# Depassivation of a tantalum barrier: three parameters from mean currents

## 1. Data and task

A model tantalum barrier film is held at a fixed anodic potential under a polishing pad. An asperity contact strips the passive layer from a site, and the layer then regrows. The mean current density is read at four contact frequencies.

The readings below are made for this exercise and rounded to two decimals. They describe the model film and supply no material constants of tantalum.

| Reading | Contact frequency (s⁻¹) | Mean current density (mA/cm²) |
|---|---:|---:|
| $Y_0$ | 0 | 0.12 |
| $Y_t$ | 500 | 0.96 |
| $Y_1$ | 2000 | 2.33 |
| $Y_2$ | 8000 | 3.92 |

Conventions and data errors:

- Anodic current is positive. Current density refers to geometric area.
- Frequency $f$ is the mean number of contacts per site and unit time.
- Each reading has a standard error $\sigma=$ 0.02 mA/cm², rounding included. The four errors are independent.
- Each reading is a time average over 60 s.
- The frequency ratios are taken as free of error. Their common scale comes from a separate count of 2500 contacts.

**Task.** Infer the passive current density $j_p$, the bare current density $j_0$ and the repassivation time $\tau$ from $Y_0,Y_1,Y_2$. Carry the data errors through. Keep $Y_t$ back as a test.

## 2. Premises of the model

1. Contacts at a site form a stationary Poisson process of rate $f$.
2. A contact takes no time and resets the site to $j_0$, whatever its state before.
3. At age $a$ after the last contact,
$$j(a)=j_p+D\,e^{-a/\tau},\qquad D=j_0-j_p>0 .$$
4. All sites obey the same law, and $j_p,j_0,\tau$ do not depend on $f$.
5. At $f=0$ the film has reached $j_p$.

## 3. Mean current

No contact falls in the last interval $a$ with probability $e^{-fa}$. The age therefore has density $fe^{-fa}$, and
$$\left\langle e^{-a/\tau}\right\rangle=\int_0^\infty f e^{-fa}e^{-a/\tau}\,da=\frac{f\tau}{1+f\tau}.$$

Define $x=f\tau$ and $g=x/(1+x)$. Then
$$\boxed{J(f)=j_p+(j_0-j_p)\frac{f\tau}{1+f\tau}=j_p+Dg}$$

**Second route, by cycles.** A cycle of length $a$ passes the excess charge density $D\tau(1-e^{-a/\tau})$. Its mean over the density $fe^{-fa}$ is $D\tau/(1+f\tau)$. There are $f$ cycles per unit time, so the excess current density is $Df\tau/(1+f\tau)$, as before.

**Limits.** For $f\to0$, $J\to j_p$ and the slope $dJ/df$ tends to
$$q=D\tau .$$
This is the excess charge density passed after one isolated contact. For $f\to\infty$, $J\to j_0$.

## 4. Inversion

Premise 5 gives $j_p=Y_0$. Let $E_i=Y_i-Y_0$. The boxed law becomes $E_i(1+f_i\tau)=Df_i\tau$, or
$$\frac{E_i}{f_i}=\tau\,(D-E_i).$$
Plotted against $E$, the quantity $E/f$ is a straight line of slope $-\tau$. Two points fix it:
$$\tau=\frac{E_1/f_1-E_2/f_2}{E_2-E_1},\qquad D=E_2\left(1+\frac{1}{f_2\tau}\right),\qquad j_0=Y_0+D .$$
For $f_2>f_1$, a positive $\tau$ needs $E_2>E_1$ and $E_1/f_1>E_2/f_2$. The data meet both conditions.

Insertion of the readings:

- $E_1=$ 2.21 mA/cm² and $E_2=$ 3.80 mA/cm².
- $\tau=$ 0.396 ms.
- $D=$ 5.00 mA/cm².
- $j_p=$ 0.12 mA/cm² and $j_0=$ 5.12 mA/cm².
- $q=$ 1.98 × 10⁻⁶ C/cm².

The two fitted frequencies lie at $x_1=$ 0.792 and $x_2=$ 3.17, that is at $g_1=$ 0.442 and $g_2=$ 0.760.

## 5. How reading errors carry through

### One quadratic holds all the errors

Small changes of the parameters change the predicted mean current. From $\partial g/\partial\ln\tau=x/(1+x)^2=g(1-g)$,
$$p(g)\equiv\delta J=\delta j_p+g\,\delta D+D\,g(1-g)\,\frac{\delta\tau}{\tau}.$$
To first order this is a quadratic in $g$. The inverted law passes through the three readings, so
$$p(0)=\delta Y_0,\qquad p(g_1)=\delta Y_1,\qquad p(g_2)=\delta Y_2 .$$
Three values fix a quadratic. Lagrange's formula gives
$$p(g)=L_0\,\delta Y_0+L_1\,\delta Y_1+L_2\,\delta Y_2,$$
$$L_0=\frac{(g-g_1)(g-g_2)}{g_1g_2},\quad L_1=\frac{g(g_2-g)}{g_1(g_2-g_1)},\quad L_2=\frac{g(g-g_1)}{g_2(g_2-g_1)} .$$

Each parameter error is now read off $p$:

- $\delta j_0=\delta j_p+\delta D=p(1)$.
- $D\,\delta\tau/\tau$ is minus the coefficient of $g^2$.
- $\delta q/\tau=\delta D+D\,\delta\tau/\tau=p'(0)$.

### Weights

For the bare current, with $(1-g)/g=1/x$,
$$\delta j_0=\frac{\delta Y_0}{x_1x_2}-\frac{(1-g_2)\,\delta Y_1}{g_1(g_2-g_1)}+\frac{(1-g_1)\,\delta Y_2}{g_2(g_2-g_1)} .$$
For the time constant,
$$D\frac{\delta\tau}{\tau}=-\frac{\delta Y_0}{g_1g_2}+\frac{\delta Y_1}{g_1(g_2-g_1)}-\frac{\delta Y_2}{g_2(g_2-g_1)} .$$
For the charge per isolated contact,
$$\frac{\delta q}{\tau}=-\frac{g_1+g_2}{g_1g_2}\delta Y_0+\frac{g_2\,\delta Y_1}{g_1(g_2-g_1)}-\frac{g_1\,\delta Y_2}{g_2(g_2-g_1)} .$$

| Quantity | Weight of $\delta Y_0$ | Weight of $\delta Y_1$ | Weight of $\delta Y_2$ |
|---|---:|---:|---:|
| $\delta j_p$ | 1 | 0 | 0 |
| $\delta j_0$ | 0.398 | −1.71 | 2.31 |
| $D\,\delta\tau/\tau$ | −2.98 | 7.11 | −4.14 |
| $\delta q/\tau$ | −3.58 | 5.41 | −1.83 |

The weights of $j_0$ add to 1: a common offset of all readings shifts $j_0$ by the same offset. Those of $\tau$ and $q$ add to 0: a common offset leaves both unchanged.

### Standard errors from the readings

Independent errors of equal size combine as $\sigma\sqrt{\sum w^2}$, where $w$ are the weights in a row.

- $j_p$: 0.02 mA/cm².
- $j_0$: 0.058 mA/cm².
- $\tau$: 3.5 %.
- $q$: 2.7 %.

The errors of $j_0$ and $\tau$ have the correlation coefficient −0.90. It is negative: data errors that raise $j_0$ tend to lower $\tau$. The charge $q$ has a smaller relative error than $\tau$.

**Check of the linear step.** Raise $Y_1$ by one standard error and invert again. The full formula changes $\tau$ by 2.88 %. The linear weight gives 2.85 %.

## 6. Error of the frequency scale

The law contains $f$ and $\tau$ through the product $f\tau$ alone. Let all true frequencies be $(1+\varepsilon)$ times the quoted ones. The same readings then give $\tau/(1+\varepsilon)$, while $j_p$ and $j_0$ stay as they are. To first order,
$$\frac{\delta\tau}{\tau}=-\varepsilon,\qquad \frac{\delta q}{q}=-\varepsilon .$$

A Poisson count has a variance equal to its mean. With the observed count $N$ in place of that mean, the relative standard error is $1/\sqrt N=$ 2.0 %. The count is independent of the current readings, so
$$\frac{s_\tau}{\tau}=\sqrt{\left(\frac{s_\tau}{\tau}\right)^2_{\rm readings}+\frac1N}.$$
This gives 4.0 % for $\tau$. The same sum gives 3.4 % for $q$.

## 7. Does random contact timing spoil the averages?

A finite time average of a random current scatters about $J$. The inferred parameters let this scatter be bounded.

Let $u=e^{-a/\tau}$. Its second moment follows from the integral of Section 3 with $\tau$ replaced by $\tau/2$:
$$\operatorname{Var}u=\frac{x}{x+2}-\frac{x^2}{(1+x)^2}=\frac{x}{(x+2)(1+x)^2}.$$

Over a delay $s$ a site keeps its memory if no contact occurs, with probability $e^{-fs}$. Its $u$ has then shrunk by $e^{-s/\tau}$. After a contact the memory is gone. Hence the covariance is
$$C(s)=\operatorname{Var}u\;e^{-ks},\qquad k=f+\frac1\tau .$$

For an average over time $T$,
$$\operatorname{Var}\bar u=\frac{2}{T^2}\int_0^T(T-s)\,C(s)\,ds\le\frac{2\operatorname{Var}u}{kT}.$$
Averaging over sites of the same law cannot raise this variance, even if their contacts are correlated. The standard deviation of a reading from this source is therefore at most
$$D\sqrt{\frac{2x\tau}{(x+2)(1+x)^3\,T}} .$$

The bounds for $Y_t,Y_1,Y_2$ are 0.0042, 0.0040 and 0.0017 mA/cm². Each is below one quarter of $\sigma$. The quoted $\sigma$ can thus contain this scatter.

## 8. Test with the reading kept back

At $f_t$ the inferred parameters give $g_t=$ 0.165 and
$$J(f_t)=Y_0+Dg_t .$$
The prediction is 0.947 mA/cm², against the reading 0.96 mA/cm².

The error of the prediction is $p(g_t)$. The independent error of $Y_t$ adds to it:
$$s_{\rm test}=\sigma\sqrt{1+L_0^2+L_1^2+L_2^2}\;\Big|_{g=g_t}.$$
This is 0.027 mA/cm². The difference, reading minus prediction, is 0.013 mA/cm² and lies within one standard error. A scale error of the frequencies cancels here, since it leaves every product $f\tau$ unchanged.

## 9. Could the contacts be regular instead?

Replace premise 1 by contacts at equal spacing $1/f$. The time average over one period is
$$J_{\rm reg}=j_p+D\,h(x),\qquad h(x)=x\left(1-e^{-1/x}\right).$$

**Fit to the same three readings.** With $r=f_2/f_1$, solve
$$\frac{h(x_1)}{h(rx_1)}=\frac{E_1}{E_2}.$$
There is one root. Indeed
$$\frac{d\ln h}{d\ln x}=1-\frac{1/x}{e^{1/x}-1}$$
falls as $x$ rises, so the left side grows steadily with $x_1$ for $r>1$. It runs from $1/r$ to 1, and $E_1/E_2$ lies between.

The fit gives $\tau=$ 0.284 ms and $D=$ 4.70 mA/cm². It predicts 0.787 mA/cm² at $f_t$.

**Its error.** Let $\kappa=\partial h/\partial\ln x=h-e^{-1/x}$. Changes of $D$ and $\ln\tau$ alter the predicted excess by a combination of $h$ and $\kappa$. The weights of $\delta E_1$ and $\delta E_2$ in the prediction at $f_t$ thus solve
$$w_1h_1+w_2h_2=h_t,\qquad w_1\kappa_1+w_2\kappa_2=\kappa_t .$$
Since $E_i=Y_i-Y_0$, the weight of $\delta Y_0$ is $w_0=1-w_1-w_2$. With the error of $Y_t$ included, the standard error of the difference is
$$\sigma\sqrt{1+w_0^2+w_1^2+w_2^2},$$
or 0.026 mA/cm².

The reading exceeds the regular-contact prediction by 6.7 such standard errors. With premises 2 to 5 kept, the data favour Poisson contacts over equally spaced ones.

Below 2000 s⁻¹ the curve for Poisson contacts runs above that for equally spaced ones, although both pass through the fitted readings $Y_1$ and $Y_2$. The curves show the mean current density against contact frequency, with $j_p$ fixed at 0.12 mA/cm² and with $\tau=$ 0.396 ms, $D=$ 5.00 mA/cm² for Poisson contacts and $\tau=$ 0.284 ms, $D=$ 4.70 mA/cm² for regular ones. The reading kept back, at 500 s⁻¹, lies close to the Poisson curve and clearly above the other.

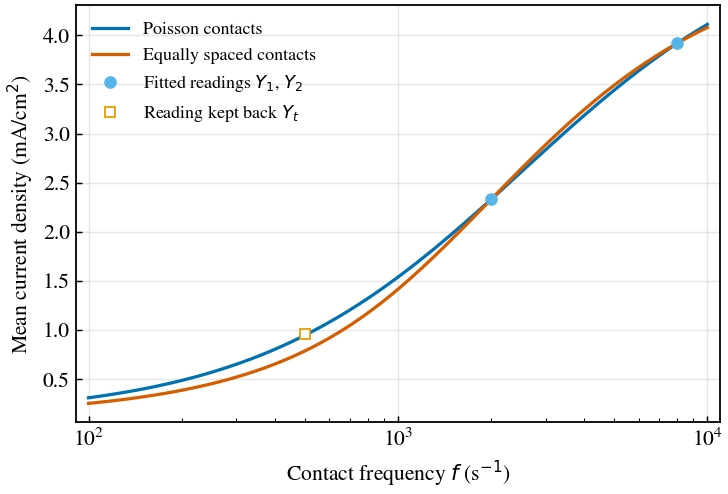

## 10. Where to put the middle frequency

Fix $f_2$ and $\sigma$, and write $v=g_1/g_2$. The weights of $\tau$ give
$$\left(\frac{s_\tau}{\tau}\right)_{\rm readings}=\frac{\sigma}{Dg_2^2}\sqrt{\frac1{v^2}+\frac1{v^2(1-v)^2}+\frac1{(1-v)^2}} .$$
With $m=v(1-v)$ the sum under the root is $2(1-m)/m^2$. It falls as $m$ grows, and $m$ is largest at $v=1/2$. Hence
$$g_1=\frac{g_2}{2},\qquad f_1=\frac{f_2}{2+f_2\tau},\qquad \left(\frac{s_\tau}{\tau}\right)_{\min}=\sqrt{24}\,\frac{\sigma}{Dg_2^2}.$$

Consequences for the model film:

- The best middle frequency is 1550 s⁻¹, with an error of 3.39 % in $\tau$ from the readings.
- The frequency used, 2000 s⁻¹, gives 3.50 %.
- With $f_t$ as the middle frequency the error would be 5.24 %. This is why $Y_t$ serves as the test and $Y_1$ as a fitted reading.

## 11. Result

| Parameter | Inferred value | Standard error |
|---|---:|---:|
| $j_p$ (mA/cm²) | 0.12 | 0.02 |
| $j_0$ (mA/cm²) | 5.12 | 0.06 |
| $\tau$ (ms) | 0.396 | 0.016 |

The time constant lies below 1 ms by more than three standard errors.

## 12. Further problems

**A. Midpoint.** At which frequency is $J$ halfway between $j_p$ and $j_0$?

*Solution.* $g=1/2$ requires $f\tau=1$. Thus $f=1/\tau=$ 2520 s⁻¹. There the sensitivity $\partial J/\partial\ln\tau=Dg(1-g)$ has its maximum, $D/4$.

**B. Repeats.** Each of $Y_0,Y_1,Y_2$ is repeated $n$ times with independent errors and averaged. Which $n$ brings the readings' share of the error in $\tau$ below 1 %?

*Solution.* The share falls as $1/\sqrt n$. The smallest whole number that suffices is $n=$ 13. The total error of $\tau$ is then 2.2 %, and the contact count supplies the larger share.

**C. Prediction.** Find $J$ and its standard error at 4000 s⁻¹.

*Solution.* Here $g=$ 0.613, and $J=Y_0+Dg=$ 3.18 mA/cm². The standard error is $\sigma\sqrt{L_0^2+L_1^2+L_2^2}=$ 0.016 mA/cm². The frequency scale adds nothing, as $f\tau$ is unchanged by it.